**Curvature error of a straight Ellingham line**

An Ellingham line gives the standard Gibbs energy of an oxidation reaction, per mole of O₂, as a linear function of temperature. If the line is the tangent to the Gibbs energy curve at a reference temperature T₀, its deviation from the curve follows from the heat capacity change of the reaction. This section derives the deviation, its form near T₀, and the resulting error in the equilibrium oxygen pressure.

**1. Premises and conventions**

The reaction is written for one mole of O₂:

Si(s) + O₂(g) → SiO₂(s).

The premises are:

(a) Each solid is pure, keeps one phase between T₀ and T, and has unit activity.

(b) Oxygen is an ideal gas with partial pressure p. Its standard state is the ideal gas at the standard pressure p°.

(c) The reaction heat capacity

ΔCp = Cp(SiO₂) − Cp(Si) − Cp(O₂)

is taken at p° and is constant between T₀ and T. Section 5 drops the constancy.

All reaction quantities are standard quantities, products minus reactants, per mole of O₂. The superscript that marks a standard quantity is omitted from ΔG, ΔH and ΔS. The values of ΔH and ΔS at T₀ are called ΔH₀ and ΔS₀. Temperatures are absolute, and ln is the natural logarithm.

The error is defined as curve minus line:

E(T) = ΔG(T) − L(T),

where L(T) is the tangent line. E is therefore the correction that has to be added to the line. A negative E means that the line lies above the curve.

**2. Reaction enthalpy and entropy**

For each substance at the fixed pressure p° and without a phase change, dH = Cp dT and dS = (Cp/T) dT. Taking products minus reactants gives

dΔH/dT = ΔCp,  dΔS/dT = ΔCp/T.  (1)

With constant ΔCp, integration from T₀ to T gives

ΔH(T) = ΔH₀ + ΔCp (T − T₀),  (2)

ΔS(T) = ΔS₀ + ΔCp ln(T/T₀).  (3)

Inserting both into ΔG = ΔH − TΔS yields the Gibbs energy curve:

ΔG(T) = ΔH₀ − TΔS₀ + ΔCp [T − T₀ − T ln(T/T₀)].  (4)

**3. The tangent line and its error**

The slope of the curve follows from the product rule and equation (1):

dΔG/dT = dΔH/dT − ΔS − T dΔS/dT = ΔCp − ΔS − ΔCp = −ΔS.  (5)

At T₀ the curve has the value ΔH₀ − T₀ΔS₀ and the slope −ΔS₀. Its tangent there is

L(T) = ΔH₀ − T₀ΔS₀ − ΔS₀(T − T₀) = ΔH₀ − TΔS₀.  (6)

The tangent line is thus the line obtained by holding the reaction enthalpy and entropy at their values for T₀. Subtracting (6) from (4) gives the central result:

E(T) = ΔCp f(T),  f(T) = T − T₀ − T ln(T/T₀).  (7)

ΔH₀ and ΔS₀ have cancelled. For constant ΔCp, the error depends on the heat capacity change and the two temperatures.

The sign of f follows from its derivative. Differentiation gives

f′(T) = 1 − ln(T/T₀) − 1 = −ln(T/T₀).  (8)

This is positive below T₀ and negative above it. Since f(T₀) = 0, f is negative at every other positive temperature. The error consequently has the sign opposite to ΔCp on both sides of T₀. For positive ΔCp the curve lies below its tangent; for negative ΔCp it lies above.

A second differentiation gives f″(T) = −1/T, so that

d²ΔG/dT² = −ΔCp/T.  (9)

This is the curvature that a straight line omits.

The two parts of the error have a direct meaning. The term ΔCp(T − T₀) is the change of the reaction enthalpy. The term −TΔCp ln(T/T₀) comes from the change of the reaction entropy. For T ≠ T₀ and ΔCp ≠ 0 they have opposite signs, so they partly cancel. Correcting the enthalpy while leaving the entropy at ΔS₀ would remove this cancellation and give an error of the wrong sign to the correction for T > T₀.

**4. Form near the reference temperature**

Let x = (T − T₀)/T₀, so that T = T₀(1 + x). Equation (7) becomes

E = −ΔCp T₀ h(x),  h(x) = (1 + x) ln(1 + x) − x.  (10)

For |x| < 1 the logarithm has the series

ln(1 + x) = x − x²/2 + x³/3 − x⁴/4 + …

Multiplication by 1 + x combines neighbouring coefficients. For n ≥ 2 the coefficient of xⁿ is

(−1)ⁿ⁺¹/n + (−1)ⁿ/(n − 1) = (−1)ⁿ/[n(n − 1)].

The linear term of the product is x, which the subtraction in h removes. Hence

h(x) = x²/2 − x³/6 + x⁴/12 − …  (11)

and, to second order in T − T₀,

E(T) ≈ −ΔCp (T − T₀)²/(2T₀).  (12)

The first-order terms of enthalpy and entropy have cancelled, as they must for a tangent. The next term of E is +ΔCp(T − T₀)³/(6T₀²).

For x > 1 the magnitudes of the terms xⁿ/[n(n − 1)] grow without bound as n increases. The series then diverges. Above 2T₀ the full series therefore cannot give the error, while the closed form (7) remains valid.

The quadratic form can also be compared with the closed form without a series. Integration of (T − τ)/τ gives

−f(T) = ∫ from T₀ to T of (T − τ)/τ dτ.  (13)

For T > T₀, the factor 1/τ lies between 1/T and 1/T₀, while T − τ is not negative. Replacing 1/τ by these two bounds gives

(T − T₀)²/(2T) < −f(T) < (T − T₀)²/(2T₀).  (14)

Above T₀, equation (12) therefore overestimates the magnitude of the error for every nonzero constant ΔCp. Below T₀ the same argument, with the limits exchanged, interchanges the two bounds, and equation (12) underestimates the magnitude.

**5. Heat capacity change that varies with temperature**

Let ΔCp now be a continuous function of temperature, with the other premises unchanged. Integration of (1) and subtraction of the same tangent line give

E(T) = ∫ from T₀ to T of ΔCp(τ) dτ − T ∫ from T₀ to T of [ΔCp(τ)/τ] dτ.

Combining the integrals yields

E(T) = −∫ from T₀ to T of [(T − τ)/τ] ΔCp(τ) dτ.  (15)

For T > T₀, the weight (T − τ)/τ = T/τ − 1 falls from its largest value at T₀ to zero at T. Heat capacity data near the reference temperature thus carry more weight than data near the final temperature. The reason is that an early change of slope acts over the whole remaining temperature interval.

Equation (15) can be put into the form of (7):

E(T) = C̄ f(T),  (16)

C̄ = {∫ from T₀ to T of [(T − τ)/τ] ΔCp(τ) dτ} / {∫ from T₀ to T of [(T − τ)/τ] dτ}.

C̄ is a weighted mean of ΔCp and lies between its smallest and largest values on the interval. If |ΔCp| does not exceed a constant C there, then |E| does not exceed C|f(T)|.

A linear heat capacity change shows how the mean works. Let ΔCp(τ) = a + bτ. The constant part contributes a f(T). The linear part contributes

−b ∫ from T₀ to T of (T − τ) dτ = −b(T − T₀)²/2.

Therefore

E(T) = a f(T) − b(T − T₀)²/2.  (17)

Division by f(T) gives C̄ = a + bT*, with

T* = (T − T₀)²/[−2f(T)].  (18)

For a linear ΔCp, the constant to be inserted in (7) is thus the value of ΔCp at T*. By the bounds (14), T* lies between T₀ and T when T > T₀. Close to T₀, equation (11) gives T* ≈ T₀/(1 − x/3) ≈ T₀ + (T − T₀)/3. The appropriate temperature is then one third of the way along the interval.

**6. Error in the equilibrium oxygen pressure**

With unit activities of the solids, the reaction quotient is (p/p°)⁻¹. At equilibrium the reaction Gibbs energy vanishes:

0 = ΔG(T) + RT ln[(p/p°)⁻¹].

Hence

ln(p/p°) = ΔG(T)/(RT).  (19)

Let p_curve follow from the curve ΔG(T) and p_line from the tangent L(T). Subtracting the two forms of (19) gives

δ(T) = ln(p_curve/p_line) = E(T)/(RT).

With constant ΔCp, equation (7) then yields

δ(T) = (ΔCp/R)[1 − T₀/T − ln(T/T₀)].  (20)

The standard pressure has cancelled. The ratio of the two pressures is

p_curve/p_line = exp[δ(T)].  (21)

An additive error in the Gibbs energy has become a multiplicative error in the pressure. For positive ΔCp and T ≠ T₀, δ is negative, and the line predicts too high an equilibrium oxygen pressure. For negative ΔCp it predicts too low a pressure.

Near T₀, the expansion of (20) starts with

δ(T) ≈ −(ΔCp/2R)[(T − T₀)/T₀]².  (22)

Dividing (12) by RT gives −ΔCp(T − T₀)²/(2RTT₀). This agrees with (22) to second order, because replacing T by T₀ in the denominator changes terms of third and higher order.

The same result follows from the temperature dependence of the equilibrium pressure. By (5),

d(ΔG/T)/dT = −ΔS/T − ΔG/T² = −(TΔS + ΔG)/T² = −ΔH/T².  (23)

For the line, the corresponding derivative is −ΔH₀/T². The difference, divided by R, is

dδ/dT = −[ΔH(T) − ΔH₀]/(RT²) = −(ΔCp/R)(T − T₀)/T².  (24)

Since δ(T₀) = 0, integration gives

δ(T) = −(ΔCp/R) ∫ from T₀ to T of (1/τ − T₀/τ²) dτ
= −(ΔCp/R)[ln(T/T₀) + T₀/T − 1],

which is (20). Equation (24) also shows that, for nonzero ΔCp, the magnitude of δ grows as T moves away from T₀ in either direction.

The normalisation to one mole of O₂ matters in (19) and (20). If a reaction consumes ν moles of O₂ and its Gibbs energy error for the reaction as written is E_ν, the equilibrium condition contains νRT ln(p/p°). The logarithmic pressure error is then E_ν/(νRT). Multiplying the whole reaction equation by a constant changes E_ν and ν by the same factor and leaves the pressure error unchanged.

**7. Numerical illustration: SiO₂ formation from 298 K to 1273 K**

Consider a model of SiO₂ formation that satisfies the premises of section 1. Its constant heat capacity change is assumed to be ΔCp = 8 J/(mol K). Its reaction enthalpy and entropy at T₀ = 298 K are assumed to be ΔH₀ = −900 kJ/mol and ΔS₀ = −180 J/(mol K). All three values refer to one mole of O₂. The results below belong to this model.

At T = 1273 K the tangent line gives

L = ΔH₀ − TΔS₀ = −670.86 kJ/mol.

The enthalpy part of the correction is

ΔCp(T − T₀) = 7.80 kJ/mol,

and the entropy part is

−TΔCp ln(T/T₀) = −14.8 kJ/mol.

Their sum is the curvature error:

E = −6.99 kJ/mol.

The curve therefore gives ΔG = L + E = −677.85 kJ/mol. The magnitude of the error is 1.03 percent of the magnitude of ΔG.

The relative temperature interval is x = (T − T₀)/T₀ = 3.27. It exceeds 1, so the series (11) diverges here. The quadratic form (12) would give −12.8 kJ/mol, which is 1.83 times the error from the closed form. This agrees in direction with the bound (14).

The closed form (7) and the quadratic form (12) of the error E are compared between T₀ = 298 K and 1273 K, with ΔCp held at 8 J/(mol K). The two curves nearly coincide close to T₀. They separate as the temperature rises, and the quadratic form falls increasingly far below the closed form.

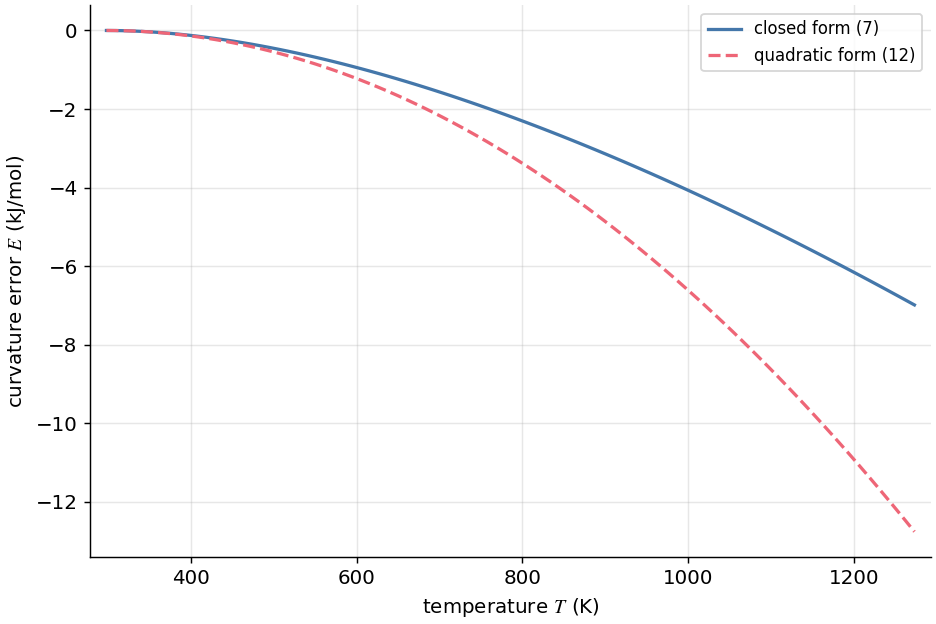

For the oxygen pressure, equation (20) gives

δ = E/(RT) = −0.660,

p_curve/p_line = exp(δ) = 0.517.

The line gives p/p° = 2.97 × 10⁻²⁸, and the curve gives p/p° = 1.54 × 10⁻²⁸. The fractional error in the pressure is larger than that in the Gibbs energy.

If ΔCp varied linearly with temperature, equation (18) would place the representative temperature for this interval at T* = 544 K. The value of ΔCp at that temperature would then replace the constant in the calculation. With the constant value assumed here, the straight line overestimates the equilibrium oxygen pressure at 1273 K by a factor of 1.94.